# Strain against surface energy: the growth rate of a rippled film

A flat film under in-plane stress $\sigma$ can lower its energy by growing ripples. When atoms move by surface diffusion, a ripple of wavenumber $k$ grows at the rate

$$\omega(k)=B\,(k_c k^3-k^4),\qquad k_c=\frac{2\sigma^2(1-\nu^2)}{E\gamma}.$$

This is the Asaro–Tiller–Grinfeld dispersion relation. Here $E$ is Young's modulus, $\nu$ Poisson's ratio, $\gamma$ the surface energy per area and $B$ a positive kinetic coefficient found below. Two routes lead to it. At each pause, write down your prediction before reading on.

## Set-up and signs

The setting is a coherent alloy film on a (001) substrate, such as In₀.₂Ga₀.₈As on GaAs, modelled as follows.

- The solid fills $z<h(x,t)$, with vacuum above. The ripple is $h=a(t)\cos kx$, with $k>0$ and $ak\ll1$.
- Film and substrate are isotropic, linearly elastic and have equal moduli. The substrate is deep, the interface is flat, and the ripple's valleys stay inside the film.
- Tension is positive. The flat film carries uniform stresses $\sigma_{xx}=\sigma$ and $\sigma_{yy}=\sigma_y$; its other stress components vanish.
- Nothing varies along $y$, so the displacements caused by the ripple are in plane strain.
- The surface energy $\gamma$ is constant per area measured in the flat, strained state. It therefore adds no surface stress.
- Deposition and evaporation are off, and the composition stays uniform. The diffusing unit is one formula unit of volume $\Omega$.

The flat film's stress exerts no traction on the horizontal interface. The extra stress caused by the ripple is thus continuous there, and it obeys the equations of one uniform half-space. Film thickness drops out of the problem.

## Route A: local stress and chemical potential

### Step 1. Find the force condition

The outward normal is, to first order, $(-h',1)$ in the $(x,z)$ plane. Let $s_{ij}$ be the extra stress. A traction-free surface requires, at first order and at $z=0$,

$$s_{xz}=\sigma h'=-\sigma ak\sin kx,\qquad s_{zz}=0.$$

**Pause and predict.** Under tension, is the stress along the surface larger at a crest or in a valley?

### Step 2. Solve for the stress

Use an Airy function $\varphi$, with

$$s_{xx}=\partial_z^2\varphi,\quad s_{zz}=\partial_x^2\varphi,\quad s_{xz}=-\partial_x\partial_z\varphi,\quad \nabla^4\varphi=0.$$

The solutions proportional to $\cos kx$ that decay into the solid are

$$\varphi=(A+Cz)e^{kz}\cos kx.$$

The condition $s_{zz}=0$ at $z=0$ gives $A=0$. The shear stress there is then $Ck\sin kx$, so $C=-\sigma a$. Differentiating twice in $z$ gives

$$s_{xx}(z=0)=-2\sigma ak\cos kx=-2\sigma kh.$$

For tension the valleys carry the larger stress and the crests are relieved. For compression the signs of both stresses reverse, and the crests are again relieved in magnitude.

### Step 3. Convert stress to energy density

At the surface the elastic energy density is, through first order,

$$w=\frac{\sigma_{xx}^2+\sigma_{yy}^2-2\nu\sigma_{xx}\sigma_{yy}}{2E}.$$

Put $\sigma_{xx}=\sigma+s$, where $s$ is the surface value of $s_{xx}$. Plane strain gives $\sigma_{yy}=\sigma_y+\nu s$.

**Pause and predict.** Does the first-order change of $w$ depend on $\sigma_y$?

The terms linear in $s$ are

$$\delta w=\frac{s}{E}\left[\sigma+\nu\sigma_y-\nu(\nu\sigma+\sigma_y)\right]
=\frac{(1-\nu^2)\sigma s}{E}.$$

The stress $\sigma_y$ cancels. The same formula thus covers equal biaxial stress and stress along $x$ alone. Inserting $s=-2\sigma kh$,

$$\delta w=-\frac{2(1-\nu^2)\sigma^2k}{E}\,h.$$

### Step 4. Add surface energy and let atoms move

Add a thin layer coherently to the surface. At mechanical equilibrium the first-order readjustment of the displacements costs no energy, so the elastic cost is $w$ per added volume. The variation of $\gamma\int\sqrt{1+h'^2}\,dx$ adds $-\gamma h''$ at first order. Hence

$$\delta\mu=\Omega(\delta w-\gamma h'')
=\Omega\left[\gamma k^2-\frac{2(1-\nu^2)\sigma^2k}{E}\right]h.$$

**Pause and predict.** For which $k$ is the chemical potential at a crest below that in a valley?

The bracket is $\gamma k(k-k_c)$, with

$$k_c=\frac{2\sigma^2(1-\nu^2)}{E\gamma}.$$

It is negative for $k<k_c$, and units then move from valleys to crests.

Let $n$ be the number of mobile units per area and $D$ their diffusivity, both constant at this order. Their flux and the conservation of volume are

$$j=-M\,\partial_x\mu,\qquad M=\frac{Dn}{k_BT},\qquad \partial_t h=-\Omega\,\partial_xj=\Omega M\,\partial_x^2\mu.$$

Each derivative pair gives $-k^2$, so

$$\frac{\dot a}{a}=-M\Omega^2k^2\,\gamma k(k-k_c)=B(k_ck^3-k^4),\qquad
B=\frac{Dn\,\Omega^2\gamma}{k_BT}.$$

This completes the first derivation.

## Route B: total energy and dissipation

This route uses neither an Airy function nor a local chemical potential. It calculates the energy of a whole ripple from the response to surface forces, then balances energy release against dissipation.

### Step 1. Hold the ripple, then release it

First create the ripple while holding every point at the strain of the flat film. The mean of $h$ is zero, so the stored bulk energy does not change. Holding this state requires an external force $-\sigma h'$ along $x$ per projected area. Removing it is equivalent to applying

$$f(x)=\sigma h'=-\sigma ak\sin kx.$$

**Pause and predict.** If the surface then moves by $u(x)$ along $x$, is the energy change $-\int fu\,dx$ or half of that?

The initial stress contributes $-\int fu\,dx$ per length along $y$, by the divergence theorem. The strain energy of the added displacement contributes $+\frac12\int fu\,dx$, by Clapeyron's theorem for linear elasticity. Their sum is

$$\Delta F_{\rm el}=-\frac12\int fu\,dx.$$

### Step 2. Find the displacement from line forces

Consider first a line force $P$ per length along $y$, applied at the origin in the $+x$ direction. Let $r$ be the distance from the line and $\theta$ the angle from $+x$, with $-\pi<\theta<0$ inside the solid. Flamant's stress field is

$$\sigma_{rr}=-\frac{2P\cos\theta}{\pi r},\qquad \sigma_{\theta\theta}=\sigma_{r\theta}=0.$$

It meets every requirement:

- Radial equilibrium, $\partial_r\sigma_{rr}+\sigma_{rr}/r=0$, holds because $\sigma_{rr}\propto1/r$.
- Compatibility holds because $\cos\theta/r$ is harmonic.
- The free surface carries no traction away from the line.
- On a half-circle around the line, the $x$ force is $\int_{-\pi}^{0}\sigma_{rr}\cos\theta\,r\,d\theta=-P$, which balances the load. The $z$ force integrates to zero.

On the surface this gives $\sigma_{xx}=-2P/(\pi x)$ on both sides of the line. Plane strain with $\sigma_{zz}=0$ gives $u'=(1-\nu^2)\sigma_{xx}/E$. Superposing line forces of density $f$,

$$u'(x)=-\frac{2(1-\nu^2)}{\pi E}\,\mathrm{PV}\!\int_{-\infty}^{\infty}\frac{f(x')}{x-x'}\,dx'.$$

The principal value applies because the contributions from the two sides of $x$ cancel as a symmetric gap closes.

**Pause and predict.** If $f$ is a sine, is $u$ in phase with it?

Set $x'=x+t$. The odd part of the integrand drops out, and $\int_{-\infty}^{\infty}\sin(kt)/t\,dt=\pi$ leaves

$$\mathrm{PV}\!\int_{-\infty}^{\infty}\frac{\sin kx'}{x-x'}\,dx'=-\pi\cos kx.$$

Integrating $u'$ once then gives

$$u(x)=\frac{2(1-\nu^2)}{Ek}\,f(x).$$

Displacement and force are in phase. An integration constant would be a rigid shift, which does no work because $f$ has zero mean.

### Step 3. Weigh the two energies

The mean of $f^2$ is $\sigma^2a^2k^2/2$. Per area of the flat surface, the elastic energy change is therefore

$$\bar F_{\rm el}=-\frac{(1-\nu^2)\sigma^2a^2k}{2E}.$$

The extra surface energy is the mean of $\gamma h'^2/2$, namely $\gamma a^2k^2/4$. Together,

$$\bar F=\frac{a^2}{4}\left[\gamma k^2-\frac{2(1-\nu^2)\sigma^2k}{E}\right]
=\frac{\gamma a^2}{4}\,k(k-k_c).$$

**Pause and predict.** What does this expression settle before any diffusion law is chosen?

It settles the threshold: a small ripple lowers the energy for $k<k_c$ and raises it for $k>k_c$. The speed still requires kinetics.

### Step 4. Balance release and dissipation

Volume conservation, $\partial_th=-\Omega\,\partial_xj$, fixes the flux up to a constant:

$$j=-\frac{\dot a}{\Omega k}\sin kx.$$

A constant flux would add dissipation without changing the shape, so the minimum below excludes it. Onsager's principle for linear response minimises, with respect to $\dot a$ at fixed $a$,

$$\mathcal R=\frac{\langle j^2\rangle}{2M}+\frac{d\bar F}{dt}
=\frac{\dot a^2}{4M\Omega^2k^2}+\frac{\gamma a\dot a}{2}\,k(k-k_c).$$

Here $M=Dn/(k_BT)$ is the mobility factor of the surface units. Setting $\partial\mathcal R/\partial\dot a=0$ gives

$$\dot a=M\Omega^2\gamma\,(k_ck^3-k^4)\,a.$$

With $B=M\Omega^2\gamma$, this is the same dispersion relation.

## Which ripple wins?

**Pause and predict.** The rate $\omega=Bk^3(k_c-k)$ vanishes at $k=0$ and $k=k_c$ and is positive between them. Where between 0 and $k_c$ is growth fastest?

Differentiate:

$$\omega'(k)=Bk^2(3k_c-4k).$$

The derivative changes from positive to negative at

$$k_*=\frac34k_c,\qquad \lambda_*=\frac43\lambda_c,\qquad \omega_*=\frac{27}{256}Bk_c^4,$$

where $\lambda=2\pi/k$. At fixed $B$, $E$, $\nu$ and $\gamma$, the fastest wavelength varies as $\sigma^{-2}$ and its growth rate as $\sigma^8$.

The wavenumber $k$, in units of $k_c$, is varied in the plot, which shows the growth rate in units of $Bk_c^4$; no film parameter remains to be fixed. The rate rises slowly from zero, peaks at $k_*$ and falls steeply through zero at $k_c$, beyond which ripples decay.

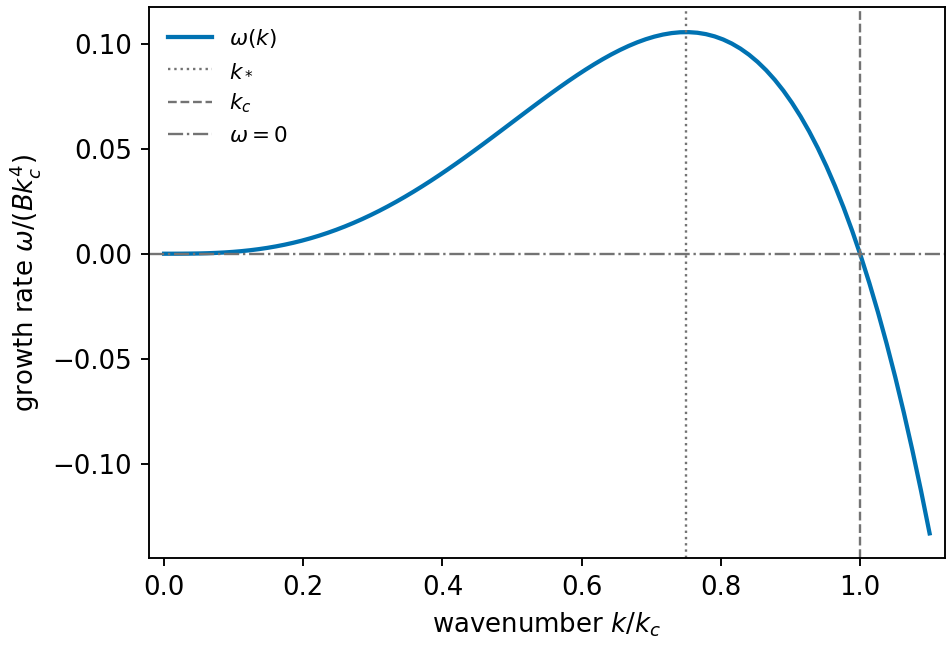

## What each route assumes

Both routes use the set-up above: small slopes, isotropic linear elasticity with equal moduli, constant $\gamma$, uniform composition and no exchange with the vapour. Both also take mechanical equilibrium to be reached at each instant, and $D$ and $n$ to be constant.

| | Route A | Route B |
|---|---|---|
| Elastic problem | Decaying Airy solution with surface traction | Flamant solution and superposition of line forces |
| Energy | First-order local energy density and chemical potential | Second-order energy of the whole ripple |
| Kinetics | Local flux proportional to $-\partial_x\mu$ | Quadratic dissipation and Onsager's minimum principle |
| Source of the threshold | Sign of $\delta\mu$ at a crest | Sign of $\bar F$ |

The elastic calculations are separate. The kinetic laws are two formulations of linear response with the same $M$, so their agreement does not test the value of $M$.

## Try it on a model film

The following numbers describe a model alloy film, with no claim to be measured properties of In₀.₂Ga₀.₈As. Its assumed parameters are:

- misfit strain $\varepsilon=$ −1.5 %, equal along $x$ and $y$;
- $E=$ 80 GPa, $\nu=$ 0.3 and $\gamma=$ 1 J/m²;
- $\Omega=$ 0.045 nm³, $D=$ 10⁻⁸ cm²/s and $n=$ 10¹³ cm⁻².

The temperature is set to 800 K. Equal biaxial strain gives $\sigma=E\varepsilon/(1-\nu)=$ −1.71 GPa. The threshold wavelength is $\lambda_c=$ 94.0 nm, and the fastest is $\lambda_*=$ 125 nm.

| $k/k_c$ | Wavelength (nm) | Growth rate (s⁻¹) |
|---|---|---|
| 1/4 | 376 | 0.00429 |
| 1/2 | 188 | 0.0229 |
| 3/4 | 125 | 0.0386 |
| 1 | 94.0 | 0 |
| 5/4 | 75.2 | −0.179 |

The negative rate in the last row means decay. At $k_*$, the amplitude grows by a factor of $e$ in 25.9 s.

**Last prediction.** Halve the misfit strain and keep every other parameter. What happens to the fastest wavelength and its growth time?

The stress halves, so the wavelength increases by a factor of 4. The growth time increases by a factor of 256.